# Inverse drop-number law for spreading time in ultraviolet imprint

## Question

A fixed volume $V$ of liquid resist is dispensed on a flat substrate as $N$ equal, isolated drops. A flat template presses on them with a total force $F$, and the liquid also wets both surfaces. The gap falls from $h_0$ to $h_f$.

(a) Derive the equation of motion of the gap.
(b) Show that the spreading time is $1/N$ of the one-drop time, whether the load, the capillary pull or both drive the flow.
(c) Find the spreading times in closed form.
(d) Evaluate them for a field with 20000 sub-picolitre drops.

## Premises and conventions

1. Template and substrate are rigid, smooth and kept parallel. The gap $h(t)$ is therefore the same at every drop. The closing speed is $s=-\mathrm dh/\mathrm dt>0$.
2. The resist is an incompressible Newtonian liquid of constant viscosity $\mu$. It does not slip on either surface, evaporate or cure during spreading.
3. Each drop is a circular disc of radius $R(t)$ with $h\ll R$. Terms smaller by a factor of order $h/R$ are dropped. They include the in-plane curvature of the drop edge and the vertical pull of surface tension along the contact line.
4. Inertia of liquid and template is omitted, as is gravity in the liquid.
5. The gas between the drops stays at ambient pressure. Pressures $p$ are measured from this value, and $F\ge 0$ is the constant net load on the template, its weight included.
6. The surface tension $\gamma$ and the contact angles $\theta_1$ and $\theta_2$ on the two surfaces are constant. They enter through
$$\Gamma=\gamma(\cos\theta_1+\cos\theta_2)\ge 0 .$$
$F$ and $\Gamma$ are not both zero. The purely load-driven case is the case $\gamma=0$.
7. The drops do not touch one another before the gap reaches $h_f$.
8. Values of $N$ are compared at equal $V$, $F$, $\mu$, $\Gamma$, $h_0$ and $h_f$.

The radial coordinate $r$ starts at the axis of a drop. The height $z$ runs from $0$ at the substrate to $h$ at the template. One drop has volume $v=V/N$ and carries the load $f$.

## Solution to (a): the gap equation

### Step 1. Geometry of one drop

The volume of a disc gives
$$\pi R^2h=v,\qquad R^2=\frac{v}{\pi h}. \tag{1}$$
The radius grows as the gap closes.

### Step 2. Flow required by volume conservation

Consider the liquid inside a cylinder of radius $r<R$. Its volume $\pi r^2h$ decreases at the rate $\pi r^2s$. Since the liquid is incompressible, this volume leaves through the side of the cylinder. Let $q$ be the outward flow per unit length of circumference. Then
$$2\pi r\,q=\pi r^2s,\qquad q=\frac{rs}{2}. \tag{2}$$

This flow agrees with the motion of the edge. The mean radial speed at $r=R$ is $q/h=Rs/(2h)$. Differentiating $R^2h=v/\pi$ in time gives $2Rh\,\dot R-R^2s=0$, hence $\dot R=Rs/(2h)$, the same speed.

### Step 3. Flow produced by a pressure gradient

For a thin layer without inertia, the pressure does not vary across the gap to leading order, and the radial force balance is
$$\mu\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial r}.$$
Two integrations in $z$, with $u=0$ at $z=0$ and $z=h$, give
$$u=-\frac{1}{2\mu}\frac{\partial p}{\partial r}\,z(h-z).$$
Because $\int_0^hz(h-z)\,\mathrm dz=h^3/6$, the flow per unit circumference is
$$q=\int_0^hu\,\mathrm dz=-\frac{h^3}{12\mu}\frac{\partial p}{\partial r}. \tag{3}$$

Equating (2) and (3) yields
$$\frac{\partial p}{\partial r}=-\frac{6\mu sr}{h^3},\qquad u=\frac{3sr\,z(h-z)}{h^3}. \tag{4}$$
The pressure falls outward, as an outward flow requires.

### Step 4. Pressure at the edge

In a vertical plane through the drop axis, the liquid edge is a circular arc of radius $\rho$. At a contact point the tangent of the arc makes the contact angle with the surface. The radius of the arc therefore makes the same angle with the surface normal. The centre of the arc lies at the signed distances $\rho\cos\theta_1$ and $\rho\cos\theta_2$ from the two surfaces. Their sum is the gap:
$$h=\rho(\cos\theta_1+\cos\theta_2).$$

For $\Gamma>0$ the centre lies on the gas side. The Young–Laplace law then puts the liquid below the gas pressure by $\gamma/\rho$:
$$p(R)=-\frac{\gamma}{\rho}=-\frac{\Gamma}{h}. \tag{5}$$
For $\Gamma=0$ the edge pressure is zero, which (5) also gives.

Integrating (4) inward from the edge gives the complete pressure:
$$p(r)=-\frac{\Gamma}{h}+\frac{3\mu s}{h^3}(R^2-r^2). \tag{6}$$

### Step 5. Force on the template from one drop

At a surface without slip, the radial velocity vanishes for every $r$. Incompressibility then makes the vertical derivative of the vertical velocity zero there. The viscous part of the normal stress vanishes, so the normal force is the integral of the pressure.

Balance between the downward load and this upward force requires
$$f=\int_0^Rp(r)\,2\pi r\,\mathrm dr.$$
The integral needed is
$$\int_0^R(R^2-r^2)\,2\pi r\,\mathrm dr=2\pi\left(\frac{R^4}{2}-\frac{R^4}{4}\right)=\frac{\pi R^4}{2}.$$
Hence
$$f=\frac{3\pi\mu R^4}{2h^3}s-\frac{\pi R^2\Gamma}{h}. \tag{7}$$

Insert $R^2=v/(\pi h)$ and $R^4=v^2/(\pi^2h^2)$, and move the capillary term to the side of the load:
$$f+\frac{\Gamma v}{h^2}=\frac{3\mu v^2}{2\pi h^5}\,s. \tag{8}$$
On the left stands the drive, on the right the viscous resistance.

### Step 6. Two checks by energy

**Resistance.** The viscous power dissipated in one drop is
$$P=\int_0^R2\pi r\,\mathrm dr\int_0^h\mu\left(\frac{\partial u}{\partial z}\right)^2\mathrm dz .$$
From (4), $\partial u/\partial z=3sr(h-2z)/h^3$. With $\int_0^h(h-2z)^2\,\mathrm dz=h^3/3$, the inner integral is $3\mu s^2r^2/h^3$. Therefore
$$P=\frac{3\pi\mu s^2R^4}{2h^3}.$$
Division by $s$ returns the resistance in (7).

**Capillary pull.** By Young's law, wetting a unit area of surface $i$ changes the surface energy by $-\gamma\cos\theta_i$. The area of the drop's side is smaller than the wetted area by a factor of order $h/R$ and is dropped by premise 3. The energy is then
$$E(h)=-\Gamma\pi R^2=-\frac{\Gamma v}{h}.$$
The upward force on the template is $-\mathrm dE/\mathrm dh=-\Gamma v/h^2$. This is a downward pull of the size found in (8).

### Step 7. From one drop to $N$ drops

All drops have the same volume, gap and closing speed. By (8) they carry the same load. Since the $N$ loads add to $F$,
$$f=\frac FN,\qquad v=\frac VN .$$
Substitution in (8) gives
$$\frac FN+\frac{\Gamma V}{Nh^2}=\frac{3\mu V^2}{2\pi N^2h^5}\,s .$$
Multiplication by $N$ leads to the gap equation:
$$\boxed{F+\frac{\Gamma V}{h^2}=\frac{3\mu V^2}{2\pi Nh^5}\left(-\frac{\mathrm dh}{\mathrm dt}\right)} \tag{9}$$

## Solution to (b): the inverse drop-number law

The left side of (9) does not contain $N$. The load is fixed, and the capillary pull depends on the total wetted area $V/h$, which is the same for every division of the liquid. The resistance of one drop is proportional to $v^2$. Summed over all drops it is proportional to
$$N\left(\frac VN\right)^2=\frac{V^2}{N}.$$
Division into $N$ drops thus lowers the total resistance by the factor $N$ and leaves the total drive unchanged.

Separate the variables in (9) and integrate from $h_0$ down to $h_f$:
$$t_N=\frac{3\mu V^2}{2\pi N}\int_{h_f}^{h_0}\frac{\mathrm dh}{h^5\left(F+\Gamma V/h^2\right)}. \tag{10}$$
The integrand is positive, and neither it nor its limits depend on $N$. Therefore
$$\boxed{t_N=\frac{t_1}{N}} \tag{11}$$
for load-driven, capillary-driven and combined spreading.

The same holds for the whole course of the motion. With $\tau=Nt$, one has $\mathrm dh/\mathrm dt=N\,\mathrm dh/\mathrm d\tau$, and $N$ disappears from (9). Hence $h_N(t)=h_1(Nt)$: many drops pass through the same sequence of gaps as one drop, $N$ times faster.

## Solution to (c): closed forms

### Load alone

Set $\Gamma=0$ in (10). Since
$$\int_{h_f}^{h_0}h^{-5}\,\mathrm dh=\frac14\left(h_f^{-4}-h_0^{-4}\right),$$
the time is
$$t_N^{(F)}=\frac{3\mu V^2}{8\pi NF}\left(\frac1{h_f^4}-\frac1{h_0^4}\right). \tag{12}$$
For a final layer much thinner than the starting gap, the limit $h_f/h_0\to0$ gives
$$\boxed{t_N^{(F)}\simeq\frac{3\mu V^2}{8\pi NFh_f^4}} \tag{13}$$

### Capillary pull alone

Set $F=0$ in (10). One factor $V$ cancels and $h^{-3}$ remains:
$$t_N^{(\Gamma)}=\frac{3\mu V}{2\pi N\Gamma}\int_{h_f}^{h_0}\frac{\mathrm dh}{h^3}
=\frac{3\mu V}{4\pi N\Gamma}\left(\frac1{h_f^2}-\frac1{h_0^2}\right). \tag{14}$$
The dependence on the final gap changes from the fourth to the second inverse power. The dependence on $N$ does not change.

### Both drives together

For $F>0$ and $\Gamma>0$, introduce the ratio of capillary pull to load,
$$y=\frac{\Gamma V}{Fh^2},\qquad \frac{\mathrm dh}{h^3}=-\frac{F}{2\Gamma V}\,\mathrm dy .$$
The remaining factor in (10) is
$$\frac1{h^2\left(F+\Gamma V/h^2\right)}=\frac1{Fh^2(1+y)}=\frac{y}{\Gamma V(1+y)} .$$
Let $y_0$ and $y_f$ belong to $h_0$ and $h_f$. The minus sign reverses the limits, and
$$t_N=\frac{3\mu V^2}{2\pi N}\,\frac{F}{2\Gamma^2V^2}\int_{y_0}^{y_f}\frac{y}{1+y}\,\mathrm dy .$$
With $y/(1+y)=1-1/(1+y)$ this becomes
$$\boxed{t_N=\frac{3\mu F}{4\pi N\Gamma^2}\left[y_f-y_0-\ln\frac{1+y_f}{1+y_0}\right]} \tag{15}$$

Both earlier results follow as limits:

- For $\Gamma\to0$, both $y_0$ and $y_f$ tend to zero. Since $y-\ln(1+y)\to y^2/2$, the bracket tends to $(y_f^2-y_0^2)/2$, and (15) becomes (12).
- For $F\to0$, both ratios grow as $1/F$, while the logarithm tends to the constant $\ln(h_0^2/h_f^2)$. Multiplied by $F$, the logarithm vanishes and the linear terms give (14).

The denominator in (10) is larger with both drives than with either one. The combined time is therefore shorter than both (12) and (14).

### Condition for isolated drops

Place the drops on a rectangular lattice and let $a$ be the smaller of its two pitches. Neighbouring discs remain apart while $2R<a$. With (1), this condition reads
$$h>h_c=\frac{4v}{\pi a^2}. \tag{16}$$
Since $R$ grows throughout the motion, it is sufficient to check the final gap: $h_f>h_c$.

## Solution to (d): a field with many sub-picolitre drops

The model field measures 26 mm by 33 mm. It holds 125 by 160 drops, together 20000, each at the centre of its own lattice cell. The other conditions are:

- drop volume $v$ = 0.8 pL, hence $V$ = 0.0160 mm³;
- load $F$ = 10 N;
- starting gap $h_0$ = 200 nm and final gap $h_f$ = 32 nm;
- assumed viscosity $\mu$ = 0.005 Pa s;
- assumed surface tension $\gamma$ = 0.03 N/m, with assumed cosines of the contact angles 0.9 and 0.8.

These give $\Gamma$ = 0.0510 N/m. The times below are those of the model.

**Geometry.** The smaller pitch is 0.206 mm. At the final gap, (1) gives a drop radius of 0.0892 mm, and twice this radius is less than the pitch. Equivalently, the contact gap from (16) is $h_c$ = 23.9 nm, below $h_f$. The drops are still isolated at the end. At the start, $h_0/R$ = 0.00560; this ratio falls during the motion because $h$ falls and $R$ grows.

A single centred drop with the whole volume $V$ would reach a radius of 12.6 mm. Its diameter is less than the shorter side of the field, so the one-drop comparison also fits under the template.

**Ratio of the drives.** The definition of $y$ gives $y_0$ = 2.04 and $y_f$ = 79.7. Since $y_0>1$ and $y$ rises as the gap closes, the capillary pull exceeds the load throughout this example.

**Times.** Equations (12), (14) and (15) give the following values for the many drops. The last column follows from the same equations with $N=1$.

| Drive | Time for all drops, s | Time for one drop, s |
|---|---:|---:|
| Load alone, (12) | 0.728 | 1.46 × 10⁴ |
| Capillary pull alone, (14) | 0.0178 | 356 |
| Both together, (15) | 0.0171 | 341 |

With both drives acting, the divided resist reaches the final gap in 0.0171 s, while one drop of the same total volume needs 341 s. The ratio of the two times is the drop number, 20000, in agreement with (11).

The curves for one drop and for all drops with both drives stay the same factor apart at every load, while the combined time passes from the capillary limit (14) at small $F$ to the load limit (12) at large $F$. The spreading times are plotted against $F$ for the same total volume $V$ = 0.0160 mm³, divided into 20000 drops or left as one, with $h_0$ = 200 nm, $h_f$ = 32 nm, $\mu$ = 0.005 Pa s and $\Gamma$ = 0.0510 N/m held fixed. The two limits for the many drops cross at $F$ = 409 N, and the combined time lies below both throughout.

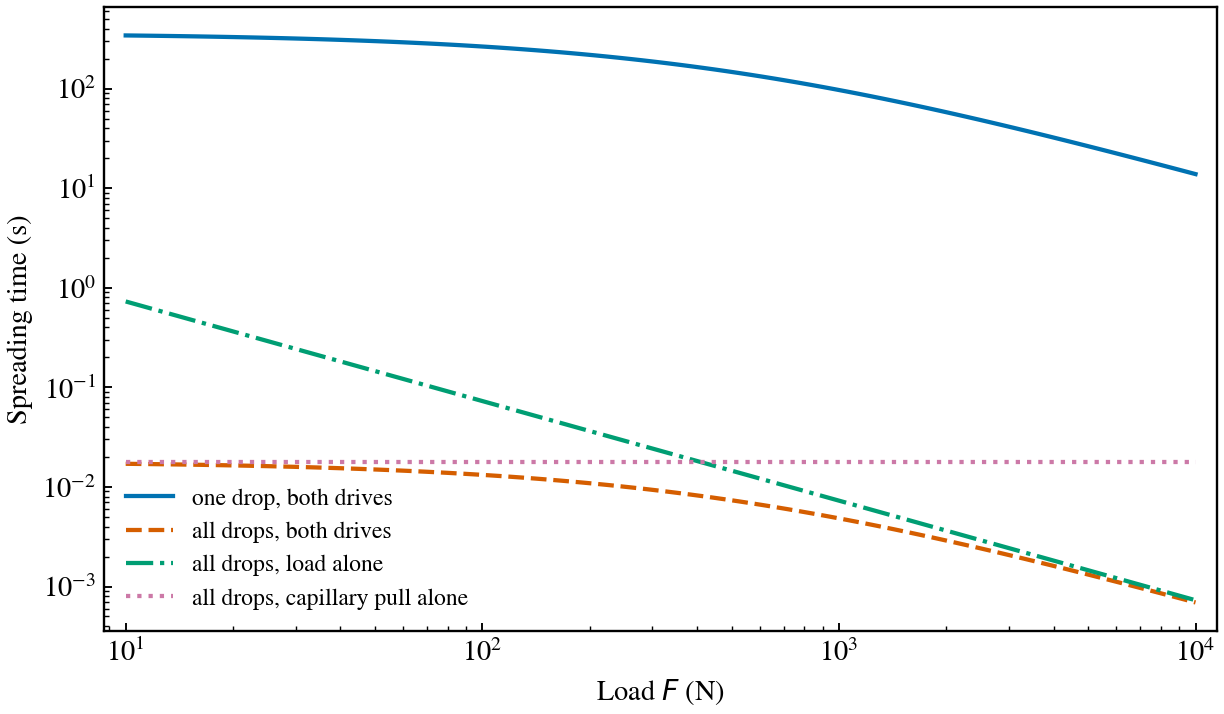

